Dephasing of the Si–H stretch by a harmonic exchange mode: the slowest exponent is not the line shape

1. Model and conventions

The Si–H stretch on Si(111) is treated as two levels, v = 0 and v = 1. It is coupled to one harmonic mode of frequency Ω, the exchange mode. With m quanta in that mode the stretch frequency is ω₀ + md. The shift per quantum, d, is real, nonzero and of either sign.

Premises:

• The substrate is a Markovian bath at temperature T. It drives m → m − 1 at the rate g(n + 1)m and m → m + 1 at the rate gn(m + 1), with n = 1/[exp(ħΩ/kT) − 1] > 0, where kT is the thermal energy. The mean of m then relaxes to n at the rate g > 0.
• The jumps are the same for both values of v and leave the state of the stretch untouched.
• The stretch has no population decay and no other broadening. All bonds are alike and independent.
• The exchange mode is in thermal equilibrium when the coherence is created at t = 0.

Let σₘ(t) be the density matrix element ⟨1,m|ρ|0,m⟩ with the factor exp(−iω₀t) removed. A prime denotes d/dt. The premises give

σₘ′ = −idm σₘ + g(n + 1)[(m + 1)σₘ₊₁ − mσₘ] + gn[mσₘ₋₁ − (m + 1)σₘ],   (1)

σₘ(0) = Pₘ = nᵐ/(1 + n)ᵐ⁺¹.   (2)

The thermal distribution Pₘ has mean n and mean square n(2n + 1). The total coherence is C(t) = Σₘ σₘ(t), with C(0) = 1. At the detuning ν = ω − ω₀ the line shape is

I(ν) = (1/π) Re ∫₀^∞ exp(iνt) C(t) dt.   (3)

By (1) and (2), C is the average of exp(−id∫m dt) over a stationary jump process. With C(−t) = C(t)*, the Wiener–Khinchin theorem gives I ≥ 0 and C(t) = ∫ I(ν) exp(−iνt) dν. The line has unit area.

Write u = d/g. In numerical results every angular frequency and rate is divided by 2πc and quoted in cm⁻¹. The assumed parameters are Ω = 200 cm⁻¹, d = −5 cm⁻¹ and two relaxation rates: g = 50 cm⁻¹ (fast exchange, u = −0.10) and g = 5 cm⁻¹ (intermediate exchange, u = −1.0). The temperature runs from 100 to 500 K. All numerical results belong to this model of the surface.

2. A wrong attempt

The following argument is WRONG. One of its five lines is false, and so is its answer.

Line 1. Try a geometric distribution with a constant complex parameter w:

σₘ = C(t) wᵐ/(1 + w)ᵐ⁺¹.   (4)

It sums to C(t) when Re w > −1/2. Since σₘ₊₁/σₘ = w/(1 + w), the right side of (1), divided by σₘ, is

−idw + (m − w) f(w)/[w(1 + w)],  with f(w) = g(n − w) − idw(1 + w).   (5)

Line 2. The left side, C′/C, does not depend on m. Hence f(w) = 0, or iuw² + (1 + iu)w − n = 0. The root that tends to n as u → 0 is

w₊ = (s − 1 − iu)/(2iu),  s = √[(1 + iu)² + 4inu],  Re s > 0.

Line 3. Then C′/C = −idw₊ = −L, with

L = (g/2){√[(1 + iu)² + 4inu] − 1 − iu}.   (6)

Put s = a + ib. From s² = 1 − u² + 2iu(2n + 1) follow b = (2n + 1)u/a and

a² − (2n + 1)²u²/a² = 1 − u².

The left side increases with a. It lies below the right side at a = 1 and above it at a = 2n + 1. Therefore 1 < a < 2n + 1, and

Re L = (g/2)(a − 1) > 0,  Im L = (d/2)[(2n + 1)/a − 1].   (7)

Also Re w₊ = (Im L)/d > 0, so the sum over m converges.

Line 4. All other contributions decay faster, and C(0) = 1. Hence C(t) = exp(−Lt) for t ≥ 0.

Line 5. Insert this in (3):

I(ν) = (1/π) Re L/[(Re L)² + (ν − Im L)²].   (wrong)

Wrong answer: at every temperature and coupling the line is a symmetric Lorentzian, centred at Im L, with full width 2 Re L at half height. For g = 5 cm⁻¹ and 500 K it would be centred at −2.22 cm⁻¹ and be 4.45 cm⁻¹ wide.

3. The symptom

The first two moments of the line follow from (1) without solving it. Sum (1) over m. The jump terms cancel in pairs and leave

C′ = −id Σₘ mσₘ.

At t = 0 the jump terms also vanish for each m separately, because Pₘ obeys detailed balance. Thus σₘ′(0) = −idmPₘ, and

C′(0) = −ind,  C″(0) = −n(2n + 1)d².

Since C is the Fourier transform of I,

mean of ν = nd,  variance of ν = n(n + 1)d².   (8)

Neither moment contains g. The attempt fails three checks.

(a) Initial slope. By (8), |C| starts with zero slope: the phases of the different m have not yet spread. The attempt gives |C| the slope −Re L, which is negative by (7).

(b) Moments. The Lorentzian has infinite variance. Its centre Im L lies strictly between 0 and nd, because 1 < a < 2n + 1, whereas a symmetric line must be centred on its mean. In the example the centre is −2.22 cm⁻¹ and the required mean is −6.43 cm⁻¹.

(c) Frozen bath. Let g → 0 at fixed d and n. Equation (1) then gives C = Σₘ Pₘ exp(−imdt), a ladder of sharp lines at ν = md with weights Pₘ. On the other hand, s² − (2n + 1 + iu)² = −4n(n + 1), so s − iu → 2n + 1 as |u| → ∞. Hence L/g → n and L → 0. The attempt puts all the intensity into the line at ν = 0, whose true weight is 1/(1 + n). At 500 K that weight is 44 %, and the rest of the ladder has been lost.

4. The faulty line

Lines 1 to 3 are correct: they construct one solution of (1). Line 5 transforms its input correctly. The fault is in line 4.

The initial state (2) has the form (4) with w = n. The solution of lines 1 to 3 has w = w₊. These would coincide if f(n) were zero, but

f(n) = −idn(n + 1) ≠ 0.

The thermal state is therefore not an eigenvector of (1). Setting C(0) = 1 matches the sum of the σₘ(0) and leaves the individual values wrong.

Faster exponentials die out at late times, but they carry part of the initial amplitude. The slowest term thus need not have unit weight. The integral (3) also includes the early times at which the faster terms are alive.

5. Mended derivation

Keep the form (4), but let w depend on time, with w(0) = n and C(0) = 1. This satisfies (2) for every m. The left side of (1), divided by σₘ, becomes

C′/C + (m − w)w′/[w(1 + w)].

Comparison with (5) shows that (1) holds for all m if

C′/C = −idw,  w′ = g(n − w) − idw(1 + w).   (9)

On the line Re w = −1/2 the product w(1 + w) is real, so Re w′ = g(n + 1/2) > 0 there. Starting from n, w cannot cross that line, and the sum over m stays convergent.

To linearise the Riccati equation for w, put C = 1/φ. Then w = φ′/(idφ), the terms in w² cancel, and

φ″ + g(1 + iu)φ′ − idgn φ = 0,  φ(0) = 1,  φ′(0) = ind.   (10)

The characteristic roots are (g/2)(−1 − iu ± s), that is, L and L − gs. Define

p = 1 + iu(2n + 1),  r = (p − s)/(p + s).

The solution that meets both initial conditions is

φ = exp(Lt)[(s + p) + (s − p) exp(−gst)]/(2s).

Since 2s/(s + p) = 1 − r,

C(t) = (1 − r) exp(−Lt)/[1 − r exp(−gst)].   (11)

From line 3, Re(ps*) = a + (2n + 1)²u²/a > 0. Hence |p − s| < |p + s| and |r| < 1. The denominator of (11) has no zero for t ≥ 0, and the geometric series converges:

C(t) = Σₖ Aₖ exp(−Λₖt),  Aₖ = (1 − r)rᵏ,  Λₖ = L + kgs,   (12)

with the index k = 0, 1, 2, … Successive decay rates differ by g Re s > g. So L is indeed the slowest exponent: Re L is the dephasing rate at late times and Im L is the frequency shift at late times. Its weight is 1 − r. Because p² − s² = −4n(n + 1)u², the ratio r is nonzero, and every term of (12) is present.

Insert (12) in (3):

I(ν) = (1/π) Σₖ [Re Aₖ Re Λₖ − Im Aₖ (ν − Im Λₖ)]/[(Re Λₖ)² + (ν − Im Λₖ)²].   (13)

The weights are complex. Each term is a Lorentzian plus a dispersive part, so even the term k = 0 is asymmetric when Im r ≠ 0. Equations (11) to (13) hold for any g > 0, n > 0 and real d ≠ 0 under the premises of section 1.

The three checks are now passed. The geometric sums give

Σₖ Aₖ = 1,

Σₖ AₖΛₖ = L + gsr/(1 − r) = L + (g/2)(p − s) = ind,

Σₖ Aₖ(Λₖ − ind)² = g²s²r/(1 − r)² = (g²/4)(p² − s²) = −n(n + 1)d².

These reproduce the slope in (a) and the moments in (b). For g → 0 one has gs → id and r → n/(n + 1). Then Λₖ → ikd and Aₖ → Pₖ, which is the ladder in (c).

6. Size of the error

Measure the detuning by x = (ν − Im L)/Re L and the intensity by J = π I Re L. With B = gs/Re L, equation (13) reads

J(x) = Re Σₖ (1 − r)rᵏ/(1 − ix + kB).   (14)

The wrong line is 1/(1 + x²): height 1, peak at x = 0, half height at x = ±1.

For small u at fixed n, expansion of s gives

L = ind + n(n + 1)d²/g + O(gu³),  r = −n(n + 1)u² + O(u³).

Then 1/B is of order u², and the terms with k ≥ 1 contribute to J at order u⁴ for fixed x. Therefore

J(x) = [1 + n(n + 1)u²]/(1 + x²) + O(u³).

To order u² the wrong line is too low by the fraction n(n + 1)u², while its position and width in x are unaffected.

For the tables, (14) is summed through k = 10. Each denominator has modulus at least 1. With q the largest |r| in Table 1, the omitted part of J is at most (1 + q)q¹¹/(1 − q) = 4.4 × 10⁻⁶. The peak position νₚ is the zero of dJ/dx at the maximum. The width W is the distance between the half-height points on its two sides.

Table 1. Positions and widths. The rate g and the last five columns are in cm⁻¹. The wrong line has its peak at Im L and the width 2 Re L; the mended line has its peak at νₚ, the mean nd and the width W.

g    T/K    n    |r|    Im L    νₚ    nd    2 Re L    W
50    100    0.0596    6.2 × 10⁻⁴    −0.295    −0.295    −0.298    0.0624    0.0624
50    300    0.621    0.0094    −3.00    −3.00    −3.11    0.952    0.952
50    500    1.29    0.025    −5.99    −6.00    −6.43    2.57    2.57
5    100    0.0596    0.028    −0.145    −0.147    −0.298    0.290    0.290
5    300    0.621    0.20    −1.24    −1.37    −3.11    2.49    2.57
5    500    1.29    0.31    −2.22    −2.56    −6.43    4.45    4.81

Table 2. Relative errors, (wrong/mended) − 1, in percent.

g/cm⁻¹    T/K    peak height    peak shift    width
50    100    −0.061    −7.3 × 10⁻⁴    3.6 × 10⁻⁵
50    300    −0.84    −0.031    0.0064
50    500    −1.9    −0.16    0.026
5    100    0.099    −1.4    −0.060
5    300    5.0    −9.0    −3.1
5    500    12    −13    −7.4

For both relaxation rates |r|, the modulus of the ratio of successive weights, rises from each tabulated temperature to the next.

Fast exchange hides the slip. At all three temperatures Im L and 2 Re L give the peak shift and the width to better than 1 %. At 500 K the wrong peak is 1.9 % too low.

Intermediate exchange exposes it. At 500 K the slowest term has the weight 0.83 + 0.25i in place of 1. The wrong line is 12 % too high and 7.4 % too narrow, and its peak shift is 13 % too small in magnitude. Its centre accounts for 35 % of the mean shift nd. The mended line is asymmetric: it falls to half height 2.79 cm⁻¹ below its peak and 2.02 cm⁻¹ above it. The broader flank is the low-frequency one, on the side of the frequencies ω₀ + md of the excited exchange mode.

Where does the wrong line misplace the intensity? The plot shows the mended line (13) and the wrong Lorentzian, both of unit area, against the detuning ν for g = 5 cm⁻¹, d = −5 cm⁻¹, Ω = 200 cm⁻¹ and T = 500 K. The Lorentzian, symmetric about Im L, has too much intensity at the peak and on the high-frequency side, and too little in the low-frequency wing that pulls the true mean out to nd = −6.43 cm⁻¹.

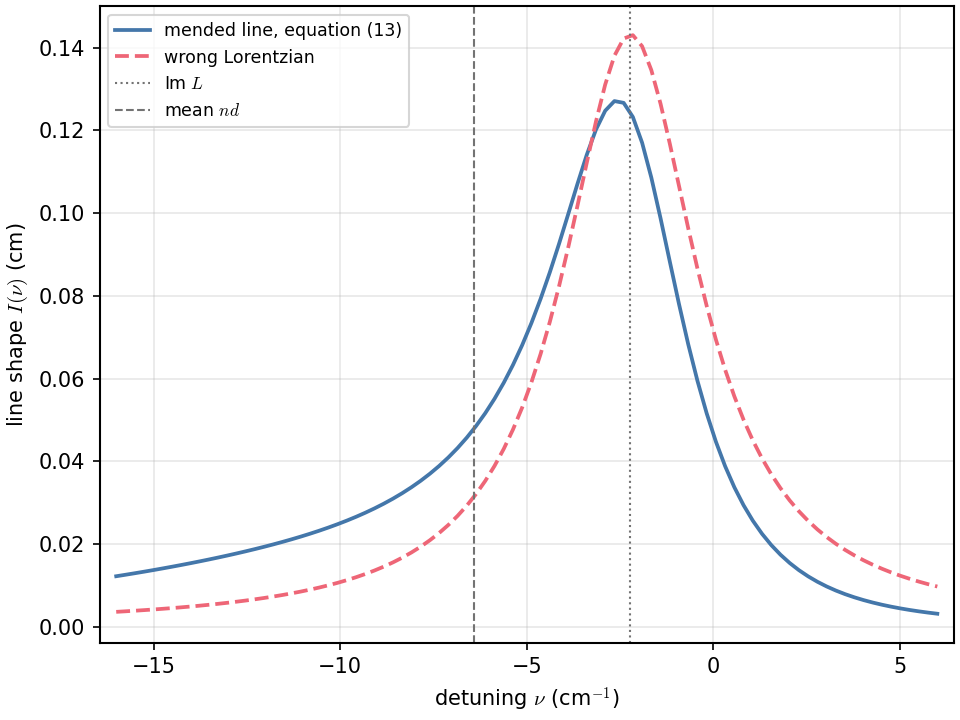

